# Is a better channel worth it at my voltage rating?

You asked whether raising the channel mobility $\mu_{ch}$ from 50 to 100 cm²/(V s) pays off in a vertical power MOSFET, when your plot has no curve for 100. You can get that curve from the ones you have. These are model results for a material with bulk values close to gallium nitride, at 350 K, with the same cell layout and gate drive at every voltage.

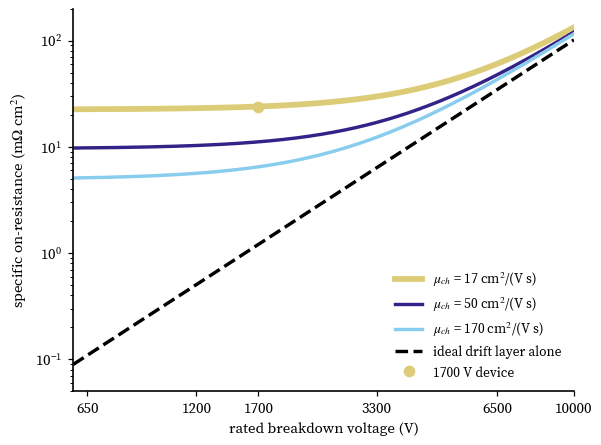

Only the channel's share of the on-resistance depends on $\mu_{ch}$, and it adds in series:

$$R_{on} = R_{rest}(V) + \frac{A}{\mu_{ch}}$$

Here $R_{rest}$ is everything outside the channel, $V$ is the rated voltage, and $A$ is set by cell and gate, so it is the same all along the axis.

**Get $A$.** At the left edge, yellow sits near 23 and dark blue near 10 mΩ cm². The difference gives

$$A \approx \frac{13}{1/17 - 1/50} \approx 335$$

with resistance in mΩ cm² and mobility in cm²/(V s).

**Test it on the third curve.** Going from 50 to 170 should save $335\,(1/50 - 1/170) \approx 4.7$ mΩ cm². Subtract that from the dark blue value at the left edge and see whether you land on light blue.

**Now your case.** Going from 50 to 100 saves $335\,(1/50 - 1/100) \approx 3.4$ mΩ cm², at any rating. The solid curves close up towards the right because a fixed difference takes less room on a logarithmic axis as the total grows.

So divide the saving by the height of the dark blue curve at your rating. At 1700 V that height is about 11, and you gain roughly 30%. Do the same at 6500 V: the gain falls below a tenth, and the dashed line shows where most of the resistance now sits. There I'd skip the channel upgrade. The drift layer is already matched to its rating, so a large cut needs a different drift structure, such as a superjunction, or another material.

**One to try:** a 3300 V device starts at 17 and you double its mobility. Start from the yellow curve; you should find that about a third of the resistance goes.

The calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
